Casimir length of a rectangular bar: problems and solutions

Conventions. A bar lies along z and has a convex cross-section of area A. Its phonon gas is gray: all phonons have speed v, and C is the heat capacity per volume. θ is the angle between the direction of travel and the z axis, φ the azimuth in the cross-section, and dΩ the element of solid angle. Phonons are treated as particles. They scatter at the walls and not in the interior, except in Problem 6(b). Walls are diffuse: they absorb every arriving phonon and emit an isotropic equilibrium population at the local wall temperature. The bar is infinitely long, and its temperature T(z) has a uniform small gradient T′. The Casimir length Λ is defined by κ = CvΛ/3, where κ is the conductivity averaged over the cross-section. ln is the natural logarithm and arsinh the inverse hyperbolic sine.

PROBLEM 1. From free flights to a length

Let ℓ be the distance from a point in the bar back to the wall, measured against the direction of travel. Show that

Λ = (3/(4πA)) ∫dA ∫dΩ cos²θ ℓ,

and reduce this to an integral in the plane of the cross-section.

Solution. A phonon found at height z left the wall at height z − ℓ cosθ. The energy density per solid angle is therefore that of equilibrium at the temperature T(z − ℓ cosθ). To first order in T′ it equals

[u(T(z)) − C T′ ℓ cosθ]/(4π),

where u is the equilibrium energy density.

The heat flux along z is the integral of this density times v cosθ. The isotropic term integrates to zero, which leaves

q = −(CvT′/(4π)) ∫dΩ cos²θ ℓ.

Averaging over A and dividing by −T′ gives κ. Comparison with κ = CvΛ/3 gives the stated formula.

The linear temperature profile is consistent with the energy balance of the walls. The deviation from equilibrium is odd in cosθ, because ℓ is even in cosθ. Its contribution to the energy arriving at a wall element cancels, so each element emits as much as it absorbs.

Now let s be the projection of the flight onto the cross-section, so that ℓ = s/sinθ. With dΩ = sinθ dθ dφ the factors sinθ cancel, and ∫cos²θ dθ from 0 to π equals π/2. Hence

Λ = (3/8) (1/A) ∫dA ∫dφ s.

PROBLEM 2. The circular bar as a check of the prefactor

Find Λ for a circular cross-section of radius R.

Solution. Fix φ and divide the disc into parallel chords at distance p from the centre. A chord has length c = 2√(R² − p²). Along it s runs from 0 to c, so it contributes c²/2. Then

∫dA s = ∫ 2(R² − p²) dp from −R to R = (2R)³/3.

This holds for every φ, so the azimuth gives a factor 2π. With A = πR²,

Λ = (3/(8πR²)) · 2π · (2R)³/3 = 2R.

The Casimir length of a circular bar is its diameter.

PROBLEM 3. From flights to pairs of points

Show that for a rectangle with sides a and b

Λ = (3/(2ab)) J, J = ∫dx ∫dy (a − x)(b − y)/√(x² + y²),

with x from 0 to a and y from 0 to b.

Solution. Write s as the integral of dρ from 0 to s. In plane polar coordinates about the point r, the area element is dA′ = ρ dρ dφ, so dρ dφ = dA′/ρ. The cross-section is convex, so every point r′ is reached by one straight segment from r. Therefore

∫dφ s = ∫dA′/|r − r′|,

Λ = (3/8) (1/A) ∫dA ∫dA′ 1/|r − r′|.

For a rectangle the integrand depends on the separations x = |x₁ − x₂| and y = |y₁ − y₂|. Two points on a segment of length a have separation x with weight 2(a − x), and likewise for b. The double area integral is thus 4J. With A = ab the prefactor of J is 3/(2ab).

PROBLEM 4. The closed form

Evaluate J, and write Λ for a bar of thickness d and width nd.

Solution. Let q = √(a² + b²). Expanding the product (a − x)(b − y) leaves four integrals over the rectangle:

∫∫ 1/√(x² + y²) = a arsinh(b/a) + b arsinh(a/b)

∫∫ x/√(x² + y²) = [bq + a² arsinh(b/a) − b²]/2

∫∫ y/√(x² + y²) = [aq + b² arsinh(a/b) − a²]/2

∫∫ xy/√(x² + y²) = [q³ − a³ − b³]/3

They enter J with the factors ab, −b, −a and 1.

The terms in arsinh(b/a) add to a²b(1 − 1/2) = a²b/2, and those in arsinh(a/b) to ab²/2. The terms in q add to −q(a² + b²)/2 + q³/3 = −q³/6. The cubes add to (a³ + b³)(1/2 − 1/3) = (a³ + b³)/6. Hence

J = (a²b/2) arsinh(b/a) + (ab²/2) arsinh(a/b) + (a³ + b³ − q³)/6.

Multiplication by 3/(2ab) gives

Λ = (3/4)[a arsinh(b/a) + b arsinh(a/b)] + (a³ + b³ − q³)/(4ab).

This is symmetric in a and b. With a = d and b = nd,

Λ/d = (3/4)[arsinh n + n arsinh(1/n)] + [1 + n³ − (1 + n²)^(3/2)]/(4n).

PROBLEM 5. The square bar and the wide bar

(a) Evaluate Λ for the square, and confirm it by counting chords as in Problem 2.
(b) Find the form of Λ for large n.

Solution.

(a) For n = 1 the closed form becomes

Λ/d = (3/2) arsinh 1 + (1 − √2)/2 = 1.115.

For the chord count take a unit square and a direction φ between 0 and π/4. The longest chords have length 1/cosφ and fill a strip of width cosφ − sinφ. On each side of this strip lies a corner region of width sinφ, across which the chord length falls linearly to zero. The mean of c² in a corner region is one third of its largest value. Together,

∫dA s = [cosφ − sinφ + (2/3) sinφ]/(2cos²φ) = [cosφ − (1/3) sinφ]/(2cos²φ).

Eight such ranges of φ make up the full circle, so

Λ/d = 3 ∫ [cosφ − (1/3) sinφ]/(2cos²φ) dφ from 0 to π/4 = (3/2)[arsinh 1 − (√2 − 1)/3].

This equals the value from the closed form.

(b) For large n the three parts expand as

arsinh n = ln(2n) + O(1/n²)

n arsinh(1/n) = 1 + O(1/n²)

(1 + n²)^(3/2) = n³ + 3n/2 + O(1/n)

The last fraction in the closed form becomes 1/(4n) − 3/8 + O(1/n²). Hence

Λ/d = (3/4)[ln(2n) + 1/2] + 1/(4n) + O(1/n²).

The leading part, (3d/4)[ln(2n) + 1/2], is called the wide form below. Values of Λ/d:

n = 1: closed form 1.11, wide form 0.895
n = 2: closed form 1.53, wide form 1.41
n = 5: closed form 2.15, wide form 2.10
n = 20: closed form 3.15, wide form 3.14
n = 100: closed form 4.35, wide form 4.35

In the wide form each doubling of the width at fixed thickness adds (3/4) ln 2 = 0.520 thicknesses to Λ. The logarithm has no upper bound, so Λ grows without limit as n → ∞.

The wide form lies visibly below the closed form for the square bar and merges with it as the bar widens. The figure shows both as Λ/d against n, from n = 1 to n = 100, with diffuse walls and no interior scattering. On the logarithmic axis the wide form is a straight line, and the closed form bends towards it from above.

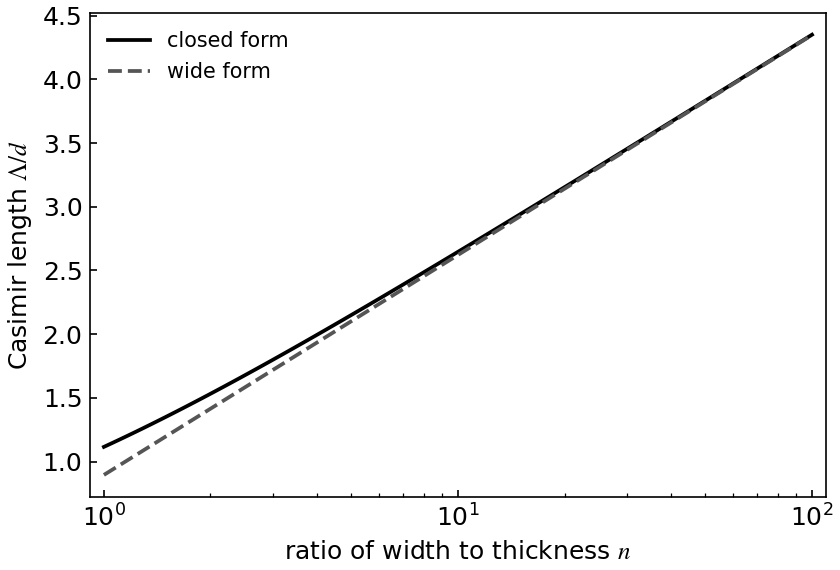

PROBLEM 6. The infinite plate

(a) Let the plate be infinitely wide from the start. Show directly that its Casimir length diverges, with the same coefficient 3d/4 before the logarithm.
(b) Let phonons also scatter in the interior with a mean free path Λ_b. Each scattering event emits isotropically at the local temperature. Show that the effective length is then finite.

Solution.

(a) Let μ be the magnitude of the cosine of the angle between the direction of travel and the plate normal. The distance back to the wall, averaged over the thickness, is d/(2μ). With ψ the azimuth about the normal, the squared cosine to the z axis is (1 − μ²) cos²ψ. The integral of cos²ψ over the full circle is π, and the two signs of the normal component give a factor 2. Leaving out grazing directions with μ < μ₀,

Λ(μ₀) = (3/(4π)) · π · 2 · ∫ (1 − μ²) d/(2μ) dμ from μ₀ to 1
= (3d/4)[ln(1/μ₀) − (1 − μ₀²)/2].

This diverges as μ₀ → 0. The divergence comes from flights nearly parallel to the faces. An infinite diffuse plate without interior scattering therefore has no finite Casimir length.

In a bar the side walls end these flights. Dropping μ₀² and equating the result to the wide form gives ln(1/μ₀) = ln(2n) + 1, or μ₀ = 1/(2en), where e is the base of natural logarithms. The finite width thus acts as a cutoff angle that closes as 1/n.

(b) A phonon was last emitted at a distance t behind its present place. If t < ℓ, this happened in the interior, with probability density exp(−t/Λ_b)/Λ_b. With probability exp(−ℓ/Λ_b) it happened at the wall. The mean distance since the last emission is

∫ t exp(−t/Λ_b)/Λ_b dt from 0 to ℓ, plus ℓ exp(−ℓ/Λ_b), which equals Λ_b[1 − exp(−ℓ/Λ_b)].

This replaces ℓ in Problem 1. It is at most Λ_b, and (3/(4π)) ∫cos²θ dΩ = 1, so the effective length cannot exceed Λ_b.

For the plate set δ = d/Λ_b. At depth td, with t now running from 0 to 1, the flight is ℓ = td/μ. The average of 1 − exp(−δt/μ) over t is 1 − (μ/δ)[1 − exp(−δ/μ)]. Using the angular weight (3/2)(1 − μ²) dμ,

Λ_eff = Λ_b {1 − (3/(2δ)) ∫ μ(1 − μ²)[1 − exp(−δ/μ)] dμ from 0 to 1}.

For an assumed ratio Λ_b/d = 100 this gives Λ_eff = 3.78 d.

PROBLEM 7. A silicon nitride support leg

A support leg has thickness d = 200 nm and width w = 5000 nm, and is held at 0.1 K. It is modelled as a bar with diffuse walls and no interior scattering. The model has three phonon branches with an assumed common speed v = 6000 m/s.

(a) Find the Casimir length of the leg, and compare it with that of a square bar of equal area.
(b) Decide whether the particle picture may be used at 0.1 K.
(c) Find the conductivity and the conductance of the model leg at an assumed higher temperature of 10 K, for an assumed leg length L = 0.1 cm.

Solution.

(a) The ratio of the sides is n = w/d = 25. The closed form gives

Λ = 3.32 d = 664 nm.

The wide form gives 662 nm. The difference is 2.0 nm, which is the term d/(4n) of Problem 5 to the accuracy of that expansion.

A square bar of equal area has side √(dw) = 1000 nm and Casimir length 1110 nm. At equal area the flat leg has the shorter length, by a factor 0.595.

These lengths depend on geometry alone, so within the particle picture they do not change with temperature.

(b) Describe the vibrations across the thickness by a scalar wave whose normal derivative vanishes at the two faces. The waves vary across the thickness as cos(mπx/d), with m = 0, 1, 2, … and x the coordinate across the thickness. Their angular frequencies obey

ω² = v²[k² + (mπ/d)²],

where k is the wavenumber parallel to the faces. A wave with m ≥ 1 therefore has an energy of at least hv/(2d). At 0.1 K this threshold is

hv/(2d) = 7.20 k_BT.

The mean occupation of every wave with m ≥ 1 is at most 1/[exp(hv/(2dk_BT)) − 1] = 7.5 × 10⁻⁴. At the energy k_BT all waves have m = 0 and run parallel to the faces. Problem 1 requires phonons of thermal energy in all directions. In this wave model the premise is not met at 0.1 K, so the length from (a) must not be inserted into CvΛ/3 there. It remains the geometric length of the particle picture.

(c) At 10 K the thermal energy k_BT is 13.9 times the threshold hv/(2d), so thermal waves with many values of m are available. The particle picture is now adopted as a premise, again without interior scattering.

For three branches with linear dispersion and no upper cutoff, the energy density is

u = 3 ∫ ħω³/(2π²v³)/[exp(ħω/(k_BT)) − 1] dω from 0 to ∞ = π²(k_BT)⁴/(10ħ³v³),

because ∫ x³/(eˣ − 1) dx from 0 to ∞ equals π⁴/15. Differentiation with respect to T gives

C = (2π²/5) k_B (k_BT/(ħv))³ = 566 J/(m³ K).

The conductivity along the leg is

κ = CvΛ/3 = 0.752 W/(m K),

and the conductance, with the ends of the leg left out of the model, is

κwd/L = 7.52 × 10⁻¹⁰ W/K.

Both values belong to the model with its assumed speed, length and temperature. Since Λ is fixed by geometry, both vary as T³ wherever these premises hold.

Result. A bar of thickness d and width nd with diffuse walls has

Λ = (3d/4)[arsinh n + n arsinh(1/n)] + d[1 + n³ − (1 + n²)^(3/2)]/(4n).

This is 1.115 d for the square, approaches (3d/4)[ln(2n) + 1/2] for large n, and equals 664 nm for the cross-section of the leg.